VOLTAGE BOUND ON JOULE HEATING OF A CATHODE SPOT

Problem

A cathode spot on titanium is represented by a model metal. Current enters the metal through the spot, spreads through a constriction and leaves through a distant base. The spot is at Tₛ = 3500 K and the base at T₀ = 300 K. U denotes the voltage drop inside the metal, from the spot surface to the base. The voltage between the plasma and the surface is not part of U.

The model metal is assumed to obey the Wiedemann–Franz law κ = LσT at every point, where κ is the thermal conductivity, σ the electrical conductivity and T the absolute temperature. The Lorenz number L is assumed to have the Sommerfeld value

L = (π²/3)(k_B/e)² = 2.443 × 10⁻⁸ V²/K².

(a) The spot surface passes no heat. Find the drop U that holds the spot at Tₛ.

(b) The drop is U = 0.25 V. Find the highest spot temperature that Joule heating can produce if no heat enters through the spot surface.

(c) The surface loses heat in proportion to the local current density, with an assumed loss of w = 0.1 J per coulomb, that is, w = 0.1 V. Find the drop that holds the spot at Tₛ.

(d) The surface again passes no heat, and the resistivity of the model metal is assumed to be 1/σ = βT with β = 5 × 10⁻¹⁰ Ω m/K. Find the current for two spot shapes:
– a hemispherical spot surface of radius a = 1000 nm, with the metal filling the half-space outside it and the base at infinite distance;
– the end face of a cylindrical column of radius a = 1000 nm and length ℓ = 5000 nm, with the base at its other end.

Answer

For a spot surface that passes no heat,

Tₛ² − T₀² = U²/L,

whatever the shape of the constriction. If heat leaves through the spot surface, or none crosses it, the spot temperature obeys the bound

Tₛ² ≤ T₀² + U²/L.

For a loss w per unit charge the relation becomes

L(Tₛ² − T₀²) = U² − 2wU.

The model gives:
(a) U = 0.545 V
(b) Tₛ = 1630 K
(c) U = 0.654 V
(d) I = 2.92 A for the hemisphere and I = 0.292 A for the column

Premises and signs

1. The state is stationary. Heat moves by conduction alone, and thermoelectric terms are left out of the model.
2. The spot surface is an equipotential. The base is an equipotential at the uniform temperature T₀.
3. The remaining surface of the metal passes neither current nor heat, so both share the same constriction.
4. The conductivity σ is positive. In parts (a) to (c) it may depend on temperature and position.

Let φ be the potential drop measured from the spot: φ = 0 on the spot and φ = U at the base. The current density is then j = σ∇φ and points from the spot into the metal. Let n be the normal pointing out of the metal, and let q be the heat leaving the metal through unit area of the spot, so that q = −κ ∂T/∂n there.

Derivation

Charge conservation and the heat balance read

∇·(σ∇φ) = 0,
∇·(κ∇T) + σ|∇φ|² = 0.

Define the function

F = LT² + φ² − LT₀² − U².

Each term has the unit V². With κ = LσT, its gradient satisfies

σ∇F = 2κ∇T + 2φσ∇φ.

Take the divergence. The first term gives −2σ|∇φ|² by the heat balance. The second gives 2σ|∇φ|² + 2φ∇·(σ∇φ) = 2σ|∇φ|² by charge conservation. The sum vanishes:

∇·(σ∇F) = 0.

The boundary conditions on F follow from the premises:
– at the base, F = 0;
– on the insulated surface, σ ∂F/∂n = 0;
– on the spot, where φ = 0, σ ∂F/∂n = 2κ ∂T/∂n = −2q.

No heat through the spot. Here q = 0 at every point of the spot. Multiply ∇·(σ∇F) = 0 by F and integrate over the metal. By the divergence theorem,

∫ σ|∇F|² dV = ∮ F σ ∂F/∂n dA = 0.

The surface integral vanishes because F = 0 at the base and ∂F/∂n = 0 elsewhere. Since σ > 0, F is constant, and its value at the base makes it zero throughout. Hence

T² = T₀² + (U² − φ²)/L.

On the spot φ = 0, which gives Tₛ² − T₀² = U²/L. No property of the shape has entered. The spot also comes out isothermal, although this was not among the premises.

The bound. Now let q ≥ 0 at every point of the spot, and let P = max(F, 0). Multiplication by P instead of F gives

∫ σ|∇P|² dV = −2 ∫ P q dA ≤ 0,

where the right-hand integral runs over the spot. The left side cannot be negative, so P is constant. It is zero at the base and therefore everywhere. Thus F ≤ 0, and on the spot Tₛ² ≤ T₀² + U²/L.

Loss proportional to current. On the spot the current density entering the metal is jₛ = −σ ∂φ/∂n, and the loss is q = w jₛ with uniform w. Replace F by

G = LT² + φ² − 2wφ − (LT₀² + U² − 2wU).

The added term satisfies ∇·(σ∇φ) = 0, so ∇·(σ∇G) = 0 still holds. At the base G = 0, and on the insulated surface σ ∂G/∂n = 0. On the spot,

σ ∂G/∂n = −2q + 2w jₛ = 0.

The argument used for F with q = 0 now gives G = 0 throughout. At φ = 0 this is L(Tₛ² − T₀²) = U² − 2wU. For Tₛ > T₀ the two roots U have opposite signs, and the positive one is

U = w + √[w² + L(Tₛ² − T₀²)].

Numerical solution

(a) The drop is

U = √L · √(Tₛ² − T₀²)
= 1.563 × 10⁻⁴ V/K × 3487.1 K
= 0.545 V.

(b) With U = 0.25 V, the ratio U/√L is 1599 K, and the bound is

Tₛ = √[(300 K)² + (1599 K)²] = 1630 K.

The bound is reached when q = 0. It lies below 3500 K. A spot at 3500 K with this drop must therefore receive heat through at least part of its surface.

(c) From part (a), L(Tₛ² − T₀²) = 0.2971 V². Hence

U = 0.1 V + √[(0.1 V)² + 0.2971 V²] = 0.654 V.

The Joule power is IU, and the power lost through the spot is Iw. The lost fraction is w/U = 15.3 %, and the rest flows to the base.

The spot temperature Tₛ is plotted against the drop U for T₀ = 300 K, without heat through the spot and with the loss w = 0.1 V; the voltage axis starts at U = 2w, where the spot with loss is at T₀. The horizontal line at 3500 K meets the two curves at the drops found in parts (a) and (c), 0.545 V and 0.654 V. The vertical line at 0.25 V meets the upper curve at the bound of part (b), 1630 K.

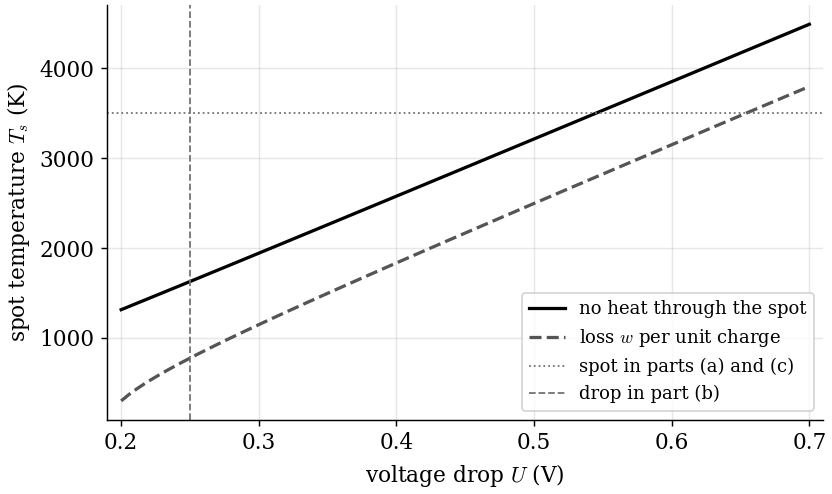

(d) In the state without surface heat, T is a function of φ alone, and so is σ = 1/(βT). Define

S = ∫ σ dφ from φ = 0 to φ = U.

For the hemisphere, I = 2πr²σ dφ/dr. Dividing by 2πr² and integrating from r = a to infinity gives I/(2πa) = S. For the column, I = πa²σ dφ/dx, which gives Iℓ/(πa²) = S. The currents are therefore

I = 2πa S (hemisphere),
I = (πa²/ℓ) S (column).

Insert T = √(Tₛ² − φ²/L):

S = (1/β) ∫ dφ/√(Tₛ² − φ²/L) = (√L/β) arcsin[U/(√L Tₛ)].

Since U/(√L Tₛ) = √(1 − T₀²/Tₛ²), the angle equals θ = arccos(T₀/Tₛ) = 1.485 rad. Then

S = (√L/β) θ = 4.642 × 10⁵ A/m.

The currents are

hemisphere: I = 2π × 1000 nm × 4.642 × 10⁵ A/m = 2.92 A,
column: I = π × (1000 nm)²/(5000 nm) × 4.642 × 10⁵ A/m = 0.292 A.

Their ratio is 2ℓ/a = 10, yet both have the same drop U = 0.545 V. 

Check by direct solution of the column

For 1/σ = βT the thermal conductivity is the constant κ = L/β. Let x run from the spot to the base, let j be the uniform current density, and put s = jβx/√L. The heat balance κ d²T/dx² + j²βT = 0 becomes d²T/ds² + T = 0. The conditions at the spot are T = Tₛ and κ dT/dx = wj, so

T = Tₛ cos s + (w/√L) sin s.

Let s₁ be the value of s at the base. The drop follows by integrating the field jβT:

U = √L Tₛ sin s₁ + w(1 − cos s₁).

The base temperature is T₀ = Tₛ cos s₁ + (w/√L) sin s₁. Eliminating s₁ from these two equations returns L(Tₛ² − T₀²) = U² − 2wU. For w = 0 they reduce to U = √L Tₛ sin s₁ and T₀ = Tₛ cos s₁, whose squares give the relation used in part (a).